# Wagner smoothing law for anodic levelling

**Claim.** A shallow sinusoidal profile of wavelength $\lambda$ on a dissolving anode, far from the counter electrode on the scale of $\lambda$, loses amplitude with the mean depth removed $u$ as

$$\ln\frac{A_0}{A}=\frac{2\pi u/\lambda}{1+\mathrm{Wa}},\qquad \mathrm{Wa}=\frac{2\pi}{\lambda}\,\kappa\,\frac{d\eta}{di}.$$

$\mathrm{Wa}=0$ is the primary distribution; $\mathrm{Wa}>0$ is the secondary one.

## 1. Premises and conventions

**Geometry.** Metal lies below, electrolyte above. The height $y$ is measured from the instantaneous mean surface. The profile is
$$s(x,t)=A(t)\cos kx,\qquad k=2\pi/\lambda,\qquad kA\ll1 .$$
$A$ is half the peak-to-valley height. A flat cathode stands at $y=h$ and follows the mean surface, so $h$ is constant.

**Electrolyte.** Uniform conductivity $\kappa$ and no concentration gradients. Ohm's law and charge conservation then give $\nabla^2\phi=0$ for the solution potential $\phi$. The solution next to the cathode has the uniform potential $\phi_c$.

**Metal.** Uniform potential $V$. The current density $i$ is positive when it leaves the metal for the solution.

**Kinetics.** $i=g(\eta)$ with overpotential $\eta=V-E-\phi_s$, where $\phi_s$ is the solution potential at the surface and $E$ is a constant equilibrium potential. The function $g$ is smooth and rising. At the mean current density $i_0$ define
$$r=\left.\frac{d\eta}{di}\right|_{i_0}>0 .$$

**Dissolution.** Each unit of charge removes the same volume $\Omega$ of metal. The surface recedes along its normal at speed $\Omega i$.

**Control.** $i_0$ is held constant, hence $r$ is constant too.

All equations below are kept to first order in $A$.

## 2. Flat surface

For $A=0$ the potential depends on $y$ alone. Laplace's equation makes it linear:
$$\phi_0(y)=\phi_a-\frac{i_0}{\kappa}\,y,\qquad i_0=\frac{\kappa(\phi_a-\phi_c)}{h}=g(V-E-\phi_a).$$
The first equality for $i_0$ is Ohm's law across the gap; the second is the kinetic law.

## 3. Linearised boundary conditions

Write $\phi=\phi_0+\psi$ with $\psi$ of order $A$.

**Ohm's law at the wavy surface.** The unit normal into the electrolyte is $(-s_x,1)/\sqrt{1+s_x^2}$, so
$$i=-\kappa\,\frac{\phi_y-s_x\phi_x}{\sqrt{1+s_x^2}}\quad\text{at }y=s .$$

- The root differs from 1 by order $A^2$.
- $s_x\phi_x=s_x\psi_x$ is of order $A^2$, since $\phi_0$ does not depend on $x$.
- $\partial_y\phi_0=-i_0/\kappa$ is the same at every height.
- Moving $\psi_y$ from $y=s$ to $y=0$ costs order $A^2$.

Hence the current deviation is
$$\delta i=-\kappa\,\psi_y(x,0).\tag{1}$$

**Kinetics.** The solution potential at the surface is
$$\phi_s=\phi_a-\frac{i_0}{\kappa}s+\psi(x,0).$$
A crest reaches into solution of lower $\phi_0$, which raises its overpotential:
$$\delta\eta=\frac{i_0}{\kappa}s-\psi(x,0).$$
With $\delta\eta=r\,\delta i$,
$$r\,\delta i=\frac{i_0}{\kappa}s-\psi(x,0).\tag{2}$$

**Cathode.** $\phi=\phi_c$ at $y=h$ requires $\psi(x,h)=0$.

## 4. Solution of the potential problem

The forcing in (2) is proportional to $\cos kx$. For $\psi=f(y)\cos kx$, Laplace's equation gives $f''=k^2f$. The solution that vanishes at $y=h$ is
$$\psi=B\,\frac{\sinh k(h-y)}{\sinh kh}\cos kx .$$
Its slope at $y=0$ is $\psi_y=-kB\coth(kh)\cos kx$. With $T=\tanh kh$, equation (1) becomes
$$\delta i=\frac{\kappa kB}{T}\cos kx .$$
Insert this in (2) and cancel $\cos kx$:
$$\frac{\kappa k r}{T}B=\frac{i_0A}{\kappa}-B .$$
Set $\mathrm{Wa}=k\kappa r$ and solve:
$$B=\frac{i_0A}{\kappa}\,\frac{T}{T+\mathrm{Wa}},\qquad
\delta i=i_0\,\frac{kA}{T+\mathrm{Wa}}\cos kx .\tag{3}$$

The deviation is positive at crests and negative in valleys.

**Uniqueness.** Let $w$ be the difference of two solutions with period $\lambda$. It is harmonic, vanishes at $y=h$, and satisfies $\kappa w_y=w/r$ at $y=0$ by (1) and (2). Green's identity over one period gives
$$\int|\nabla w|^2\,dx\,dy=-\int_{y=0}w\,w_y\,dx=-\frac{1}{\kappa r}\int_{y=0}w^2\,dx .$$
The left side is not negative and the right side is not positive. Both are therefore zero, and $w=0$.

## 5. Motion of the surface

Let $Y=\bar Y(t)+A(t)\cos kx$ be the surface height in a frame fixed to the metal. Recession along the normal means
$$Y_t=-\Omega\, i\sqrt{1+Y_x^2}=-\Omega\,(i_0+\delta i)$$
to first order. Separate the mean from the cosine part:
$$\frac{du}{dt}=-\frac{d\bar Y}{dt}=\Omega i_0,\qquad
\frac{dA}{dt}=-\Omega i_0\,\frac{kA}{T+\mathrm{Wa}} .$$
Divide the second equation by the first. Both $\Omega$ and $i_0$ cancel as prefactors:
$$\frac{dA}{du}=-\frac{k}{T+\mathrm{Wa}}\,A .\tag{4}$$
The coefficient is constant under the premises. Integration from $A=A_0$ at $u=0$ gives
$$\ln\frac{A_0}{A}=\frac{ku}{\tanh kh+\mathrm{Wa}} .\tag{5}$$

## 6. Gap wider than the wavelength

For $kh\to\infty$, $T\to1$ and (5) becomes
$$\boxed{\ln\frac{A_0}{A}=\frac{2\pi u/\lambda}{1+\mathrm{Wa}}}\tag{6}$$

**Error of the limit.** The decay rate in (5) divided by that in (6) is
$$1\le\frac{1+\mathrm{Wa}}{T+\mathrm{Wa}}\le\frac1T .$$
$T$ rises with $kh$. For $h\ge\lambda$, $kh\ge2\pi$, so the two rates differ by a fraction of at most 7.0 × 10⁻⁶.

**Opposite limit.** For $kh\to0$, $T/k\to h$. With $\ell=\kappa r$, equation (5) becomes $\ln(A_0/A)=u/(h+\ell)$, which no longer contains $\lambda$.

## 7. Primary distribution and acceptor diffusion

**Primary current.** For $r\to0$, $\mathrm{Wa}\to0$ and (6) reduces to $\ln(A_0/A)=2\pi u/\lambda$.

**Acceptor diffusion.** Replace the ohmic premises by these:

- Dissolution is limited by an acceptor with diffusivity $D$ and concentration $c$.
- $c=0$ at the metal surface, and $c=c_b$ on the plane $y=\delta$, which follows the mean surface.
- Transport between them is steady diffusion, $\nabla^2c=0$.
- Each mole of acceptor removes the same volume of metal.

The flat surface receives the flux $J_0=Dc_b/\delta$, with $c=J_0y/D$. On the wavy surface write $c=J_0y/D+\chi$. The condition $c=0$ at $y=s$ gives $\chi(x,0)=-J_0s/D$, and $\chi=0$ at $y=\delta$. Hence
$$\chi=-\frac{J_0A}{D}\,\frac{\sinh k(\delta-y)}{\sinh k\delta}\cos kx .$$
The flux towards the metal is
$$D\,c_y\big|_{y=0}=J_0\left[1+kA\coth(k\delta)\cos kx\right].$$
This is (3) with $\mathrm{Wa}=0$ and $h$ replaced by $\delta$. Section 5 then applies with flux in place of current. For $\lambda\ll\delta$ the result is again $\ln(A_0/A)=2\pi u/\lambda$.

## 8. The kinetic length

With $\ell=\kappa r$, $\mathrm{Wa}=k\ell$. Equation (6) solved for the depth that reduces the amplitude by a factor $m$ reads
$$u_m=\left(\frac{\lambda}{2\pi}+\ell\right)\ln m .\tag{7}$$
Kinetics add the length $\ell$ to $\lambda/2\pi$. Three consequences follow.

**Bound at short wavelength.** The decay rate per depth is
$$\gamma(k)=\frac{k}{1+k\ell},\qquad \frac{d\gamma}{dk}=\frac{1}{(1+k\ell)^2}>0,\qquad \gamma\to\frac1\ell\ \text{ for } k\to\infty .$$
Shorter waves decay faster per depth removed, but for $\ell>0$ the rate stays below $1/\ell$. Without kinetic resistance it grows as $k$ without bound.

**Several waves.** Equations (1) and (2) are linear, so the components of a shallow periodic profile decay independently. Let their amplitudes be $A_j$ and their distinct wavenumbers $k_j$. Averaging $s^2$ over the common period removes the cross terms:
$$s_\mathrm{rms}^2(u)=\frac12\sum_jA_j^2(0)\,e^{-2\gamma(k_j)u}.$$
If no wavelength exceeds $\lambda_\mathrm{max}$, every $\gamma(k_j)$ is at least $\gamma(2\pi/\lambda_\mathrm{max})$. The rms height then falls at least as fast as that of the longest wave.

**Tafel kinetics.** Let $i=i_*e^{\eta/b}$ with constants $i_*$ and $b$. Here $b$ is the Tafel slope per unit of natural logarithm. Then
$$r=\frac{d\eta}{di}=\frac{b}{i_0},\qquad \ell=\frac{\kappa b}{i_0},\qquad \mathrm{Wa}=\frac{2\pi\kappa b}{\lambda i_0}.$$
Doubling $i_0$ at fixed $\kappa$ and $b$ halves $\ell$ and thus lowers the depth needed in (7). The overpotential deviation at a crest is $r\,\delta i=b\,kA/(1+\mathrm{Wa})$. It is small against $b$ whenever $kA\ll1$, so the shallow-profile premise also justifies linearising the Tafel law.

## 9. Illustration: nickel wiring layer machined in NaCl solution

A nickel wiring layer on a wafer is the anode in aqueous NaCl. Dissolution follows the Tafel law under the premises of section 1.

**Given.**

- wavelength $\lambda$ = 50 µm
- initial amplitude $A_0$ = 0.5 µm
- gap $h$ = 0.2 mm
- mean current density $i_0$ = 20 A/cm²
- mean depth removed $u$ = 20 µm

**Assumed model parameters.**

- solution conductivity $\kappa$ = 15 A/(V m)
- Tafel slope $b$ = 0.05 V per unit of natural logarithm

The results below belong to this model.

**Premise check.** $kA_0$ = 0.0628, below 1/10, and $h>\lambda$, so (6) applies within the bound of section 6.

**Kinetic length and Wagner number.**
$$\ell=\frac{\kappa b}{i_0},\qquad \mathrm{Wa}=\frac{2\pi\ell}{\lambda}.$$
These give $\ell$ = 3.75 µm and $\mathrm{Wa}$ = 0.471.

**Initial current contrast.** By (3) with $T=1$, the crest current exceeds the mean by the fraction $kA_0/(1+\mathrm{Wa})$ = 0.0427.

**Decay.**

| Quantity | Primary, $\mathrm{Wa}=0$ | Secondary |
|---|---|---|
| $\ln(A_0/A)$ | 2.51 | 1.71 |
| final amplitude $A$ in µm | 0.0405 | 0.0906 |
| depth for a tenfold reduction in µm | 18.3 | 27.0 |

Kinetic resistance multiplies the logarithmic decay by $1/(1+\mathrm{Wa})$ = 0.680. In this model the removal of 20 µm therefore reduces the amplitude from 0.5 µm to 0.0906 µm, and a tenfold reduction requires the removal of 27.0 µm.

The passage from (5) to its wide-gap limit (6), and the bound $1/\ell$ of section 8, are shown by the decay rate $-d\ln A/du$ plotted against wavelength, with $h$ = 0.2 mm and $\ell$ = 3.75 µm held fixed. At short wavelengths (5) and (6) coincide and level off below $1/\ell$, while the primary rate $2\pi/\lambda$ keeps rising. At wavelengths well above the gap, (6) approaches the primary rate, whereas (5) levels off towards $1/(h+\ell)$.

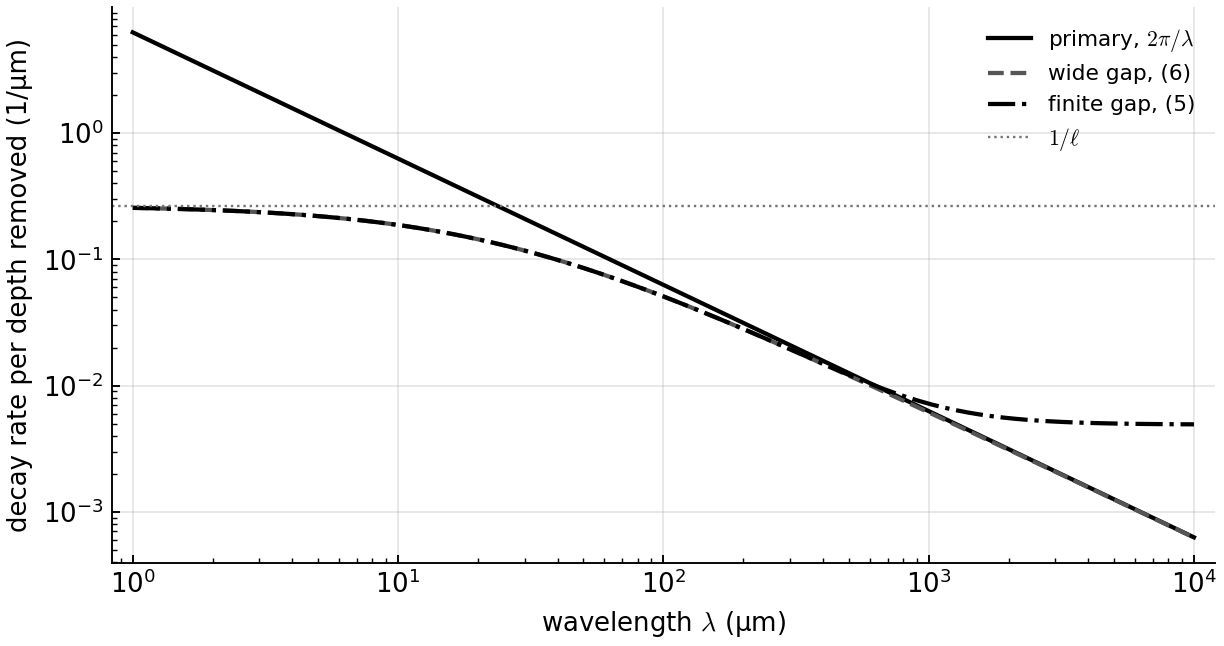

